# Noise and contrast limit of a logarithmic pixel

## Model and conventions

I consider a sense node with constant total capacitance $C$ and voltage $V$ at temperature $T$. I write $q$ for the elementary charge, $k$ for Boltzmann's constant and $U_T=kT/q$ for the thermal voltage. A photodiode discharges the node with mean current $I=I_{ph}+I_d$, the sum of a photocurrent proportional to the light intensity and a dark current. An n-channel load transistor recharges the node. Its gate and drain sit at a fixed voltage $V_G$, its source is the node, and its bulk is grounded.

My premises are these:

1. The light is steady, the diode current does not depend on $V$, and its electrons arrive as a Poisson process.
2. The load is in weak inversion with a drain–source voltage much larger than $U_T$. I drop its reverse current and write
$$I_L=I_0\exp\left(\frac{V_{GB}/n-V_{SB}}{U_T}\right),$$
where $V_{GB}$ and $V_{SB}$ are the gate and source voltages measured from the bulk, and the current $I_0$ and slope factor $n$ are constants.
3. The load passes single electrons at random, at the instantaneous rate $I_L/q$. Its shot noise is independent of the diode's.
4. The model has no other noise source. The readout draws no current and, unless I average explicitly, samples $V$ without filtering. This is what I mean by full bandwidth.

Spectral densities are one-sided, so Schottky's formula for the shot noise of a mean current $I$ reads $S=2qI$.

## Problem 1. Operating point and response time

*Find the voltage at which the two currents balance, the conductance of the node and its time constant.*

**Solution.** With the bulk grounded I have $V_{GB}=V_G$ and $V_{SB}=V$. Charge conservation without noise gives

$$C\frac{dV}{dt}=I_L(V)-I .$$

Setting $I_L=I$, I find the logarithmic characteristic

$$V_0=\frac{V_G}{n}-U_T\ln\frac{I}{I_0}.$$

The node falls by $U_T$ when the current rises by a factor $e$. The slope factor enters the offset but not this slope, because the node drives the source while the gate stays fixed.

In terms of the deviation $v=V-V_0$, the load current is $I_L=I\,e^{-v/U_T}$. For $|v|\ll U_T$ I linearise it to $I_L=I-gv$, which gives the conductance and the time constant

$$g=\frac{I}{U_T},\qquad \tau=\frac{C}{g}=\frac{CU_T}{I}.$$

One electron moves the node by the conversion gain $q/C$. I define

$$N=\frac{CU_T}{q}=\frac{I\tau}{q}.$$

This is both the number of electrons that moves the node by $U_T$ and the mean number that the diode delivers in one time constant. It does not depend on $I$.

## Problem 2. Variance of the node voltage

*Find the spectrum, variance and autocovariance of $v$ in the linearised model.*

**Solution.** I add noise currents $i_L$ for the load and $i_D$ for the diode:

$$C\frac{dv}{dt}=-gv+i_L-i_D .$$

Both devices carry the mean current $I$, so each has the density $2qI$. They are independent, and their densities add to $4qI$. Dividing by the squared modulus of the node admittance at frequency $f$, I get

$$S_v(f)=\frac{4qI}{g^2+(2\pi fC)^2}=\frac{4qU_T^2/I}{1+(2\pi f\tau)^2}.$$

The noise bandwidth of this low-pass response is

$$\int_0^\infty\frac{df}{1+(2\pi f\tau)^2}=\frac{1}{4\tau}=\frac{I}{4CU_T}.$$

The low-frequency density falls as $1/I$ and the bandwidth grows as $I$, so the current cancels in their product:

$$\boxed{\sigma_v^2=\frac{4qU_T^2}{I}\cdot\frac{I}{4CU_T}=\frac{qU_T}{C}=\frac{kT}{C}}$$

The diode and the load each supply $kT/2C$. The temperature has entered through the exponent of the load law.

By the Wiener–Khinchin theorem, the autocovariance $R(t)$ of a stationary signal satisfies $S_v(f)=4\int_0^\infty R(t)\cos(2\pi ft)\,dt$. The function that reproduces my spectrum is

$$R(t)=\frac{kT}{C}\,e^{-|t|/\tau}.$$

## Problem 3. The same variance by counting electrons

*Keep the full exponential load law and the discreteness of charge. Find the stationary distribution of the node voltage.*

**Solution.** I measure the deviation in electrons, $x=Cv/q$, so that $x$ moves on a lattice of unit spacing and $v/U_T=x/N$. A load event raises $x$ by one, at the rate $(I/q)\,e^{-x/N}$. A diode event lowers it by one, at the rate $I/q$.

Let $p(x)$ be the stationary probability. The net probability flow from $x$ to $x+1$ must be the same on every link of the lattice. For a normalisable $p$ it tends to zero as $x\to+\infty$, so it is zero on every link:

$$\frac{I}{q}\,e^{-x/N}p(x)=\frac{I}{q}\,p(x+1).$$

The current cancels again. Since $(x+\tfrac12)^2-(x-\tfrac12)^2=2x$, the recursion is solved by

$$p(x)\propto\exp\left[-\frac{(x-\tfrac12)^2}{2N}\right].$$

This is a Gaussian sampled on the lattice. Taking $N\gg1$, I replace sums over the lattice by integrals and find mean $1/2$ and variance $N$. In volts,

$$\langle v\rangle=\frac{q}{2C},\qquad \sigma_v^2=\left(\frac{q}{C}\right)^2N=\frac{kT}{C}.$$

I recover the variance of Problem 2, together with a shift of the mean by half an electron that is the same at every current. Because $\sigma_v/U_T=1/\sqrt N$, the condition $N\gg1$ is also the condition for the linearisation in Problems 1 and 2.

## Problem 4. Intensity noise and contrast limit

*(a) Refer the node noise to the light intensity. (b) Find the smallest contrast that two identical, independent pixels resolve in one sample each. (c) Find what changes if the bulk of the load is tied to its source.*

**Solution.** (a) I convert a sample of $V$ into an inferred current $\hat I$ by inverting the characteristic of Problem 1. Then $\ln(\hat I/I)=-v/U_T$, and this logarithm has the standard deviation

$$\boxed{\varepsilon=\frac{\sigma_v}{U_T}=\sqrt{\frac{q}{CU_T}}=\frac{1}{\sqrt N}}$$

To first order in $v/U_T$, $\varepsilon$ is the rms fractional error of the total current. I define the relative intensity noise $\varepsilon_{ph}$ as the rms fractional error of the photocurrent. Subtracting a known mean dark current leaves the absolute error $\varepsilon I$ unchanged, so

$$\varepsilon_{ph}=\left(1+\frac{I_d}{I_{ph}}\right)\varepsilon .$$

The node variance is therefore $kT/C$ at every current for which the premises hold. The relative intensity noise takes the light-independent value $\varepsilon$ under the further condition $I_{ph}\gg I_d$.

(b) I give the two pixels the photocurrents $I_{ph}$ and $(1+c)I_{ph}$, which defines the contrast $c>0$. The half-electron shifts cancel, and the mean voltages differ by $U_T\ln(1+cI_{ph}/I)$. The two variances add, so the difference has the standard deviation $\sqrt2\,\sigma_v$. I call the contrast resolved when the mean difference reaches $z$ such standard deviations. Solving $\ln(1+cI_{ph}/I)=z\sqrt2\,\varepsilon$ gives

$$c_{\min}=\left(1+\frac{I_d}{I_{ph}}\right)\left(e^{z\sqrt2\,\varepsilon}-1\right).$$

As the light increases, $c_{\min}$ falls to the floor $e^{z\sqrt2\,\varepsilon}-1$, which for a given $z$ is fixed by $C$ and $T$.

(c) Now $V_{SB}=0$ and $V_{GB}=V_G-V$, so the characteristic becomes $V_0=V_G-nU_T\ln(I/I_0)$ and the load current becomes $I\,e^{-v/(nU_T)}$. With the same total capacitance, the results $\sigma_v^2=qU_T/C$ and $\varepsilon=\sigma_v/U_T$ hold with $U_T$ replaced by $nU_T$:

$$\sigma_v^2=\frac{nkT}{C},\qquad \varepsilon=\sqrt{\frac{q}{nCU_T}} .$$

Both remain independent of the current. The forms without $n$ belong to the load with a fixed bulk voltage, to which I now return.

## Problem 5. Averaging in time

*With $I_d=0$, find the relative noise $\varepsilon_a$ when $V$ is averaged over a time $t_a$. Compare it with a count of the photoelectrons in the same time.*

**Solution.** The variance of the average is the double integral of $R(t_1-t_2)$ over the window, divided by $t_a^2$. Reducing it to one integral over the time difference, I get

$$\sigma_a^2=\frac{2}{t_a^2}\int_0^{t_a}(t_a-t)R(t)\,dt=\frac{kT}{C}\,F(u),$$

where

$$u=\frac{t_a}{\tau},\qquad F(u)=\frac{2\,(u-1+e^{-u})}{u^2}.$$

Hence $\varepsilon_a=\varepsilon\sqrt{F(u)}$. For $u\to0$, $F\to1$ and I recover the full-bandwidth result. For $u\to\infty$, $uF\to2$. With $\varepsilon^2\tau=q/I$ from the definition of $N$, the long average gives

$$\varepsilon_a^2\simeq\frac{2\varepsilon^2\tau}{t_a}=\frac{2q}{It_a}\qquad(t_a\gg\tau).$$

A Poisson count with mean $It_a/q$ has the relative variance $q/(It_a)$. The long average has twice this variance, and the second half comes from the load. More light thus shortens $\tau$ at constant full-bandwidth noise, and it lowers the noise of an average taken over a fixed time.

## Problem 6. A 10 fF node at 300 K

*Take $C=$ 10 fF and $T=$ 300 K, with the premises holding at photocurrents of 0.01, 1 and 100 pA. (a) For $I_d=0$, find the noise and the contrast limit at $z=$ 3. (b) Find the time constants and the noise after averaging for 10 ms. (c) Find the effect of an assumed dark current of 1 fA at the lowest photocurrent. (d) Find the capacitance needed for $\varepsilon=$ 1.0 %.*

**Solution.** (a) The thermal voltage is 25.9 mV and the conversion gain is 0.0160 mV per electron. Their ratio is $N=$ 1614, so $N\gg1$ is met. The node noise is

$\sigma_v=\sqrt{kT/C}=$ 0.644 mV,

or 40.2 electrons rms. As a check on the integrals of Problem 3, I sum $p(x)$ directly on the integer lattice and on the half-integer lattice. Both sums give the variance $N$ to within one part in a million.

The relative intensity noise is

$\varepsilon=\sqrt{q/(CU_T)}=$ 2.49 %,

and the contrast limit for two pixels is $c_{\min}=$ 11.1 %.

(b) I use $\tau=CU_T/I$ and $\varepsilon_a=\varepsilon\sqrt{F(t_a/\tau)}$:

| $I_{ph}$ (pA) | $\tau$ (ms) | $\varepsilon$ at full bandwidth (%) | $\varepsilon_a$ after 10 ms (%) |
|---|---|---|---|
| 0.01 | 25.9 | 2.49 | 2.34 |
| 1 | 0.259 | 2.49 | 0.559 |
| 100 | 0.00259 | 2.49 | 0.0566 |

At the lowest current the window is shorter than $\tau$, and averaging lowers the noise by less than a tenth. At the highest current $\varepsilon_a$ agrees with the long-average form $\sqrt{2q/(It_a)}$ to within one part in a thousand.

The averaged noise $\varepsilon_a$ bends away from the flat full-bandwidth value $\varepsilon$ near $I_{ph}=$ 0.026 pA, where $\tau=t_a$. I plot both against the photocurrent for $C=$ 10 fF, $T=$ 300 K, $t_a=$ 10 ms and $I_d=0$. In brighter light $\varepsilon_a$ joins the long-average form $\sqrt{2q/(It_a)}$, which lies a factor $\sqrt2$ above the noise $\sqrt{q/(It_a)}$ of a Poisson count in the same time.

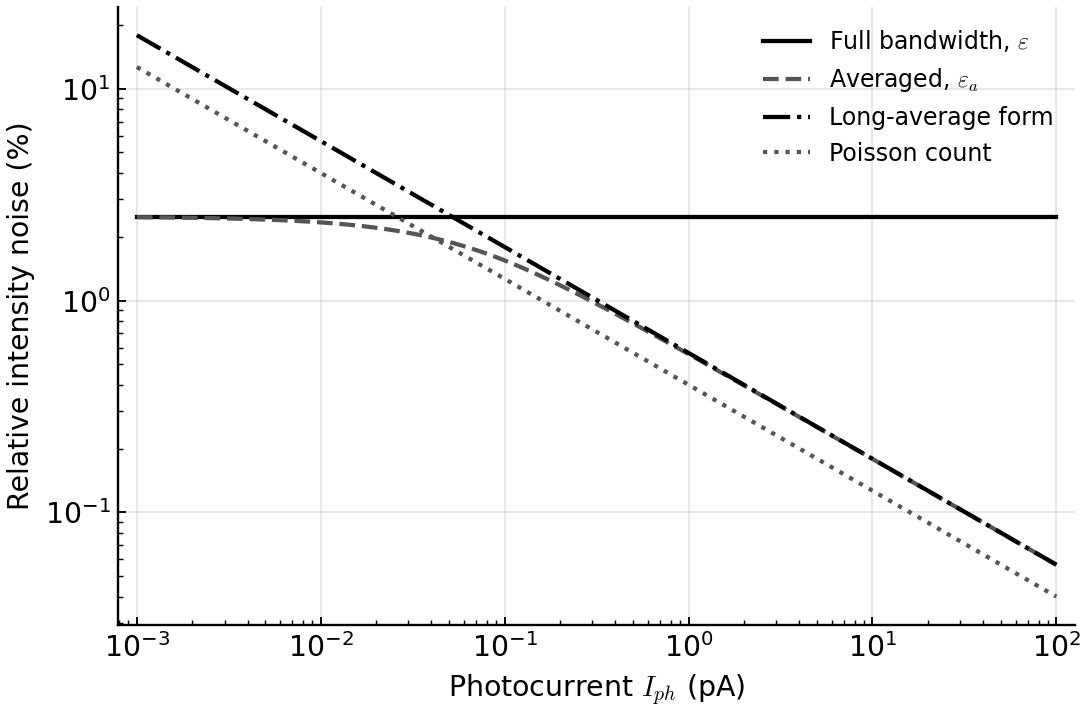

(c) The assumed dark current leaves $\sigma_v$ unchanged and makes the factor $1+I_d/I_{ph}$ equal to 1.10. The model pixel then has $\varepsilon_{ph}=$ 2.74 % and $c_{\min}=$ 12.3 %.

(d) Inverting the result of Problem 4 gives $C=q/(U_T\varepsilon^2)=$ 62.0 fF. Since $\varepsilon^2\tau=q/I$, the time constant at any given current is then 6.20 times that of the 10 fF node.

For the 10 fF node at 300 K, under the four premises and with $I_{ph}\gg I_d$, a full-bandwidth sample carries **0.644 mV** of noise. This is **2.49 %** of the intensity, independent of the light level.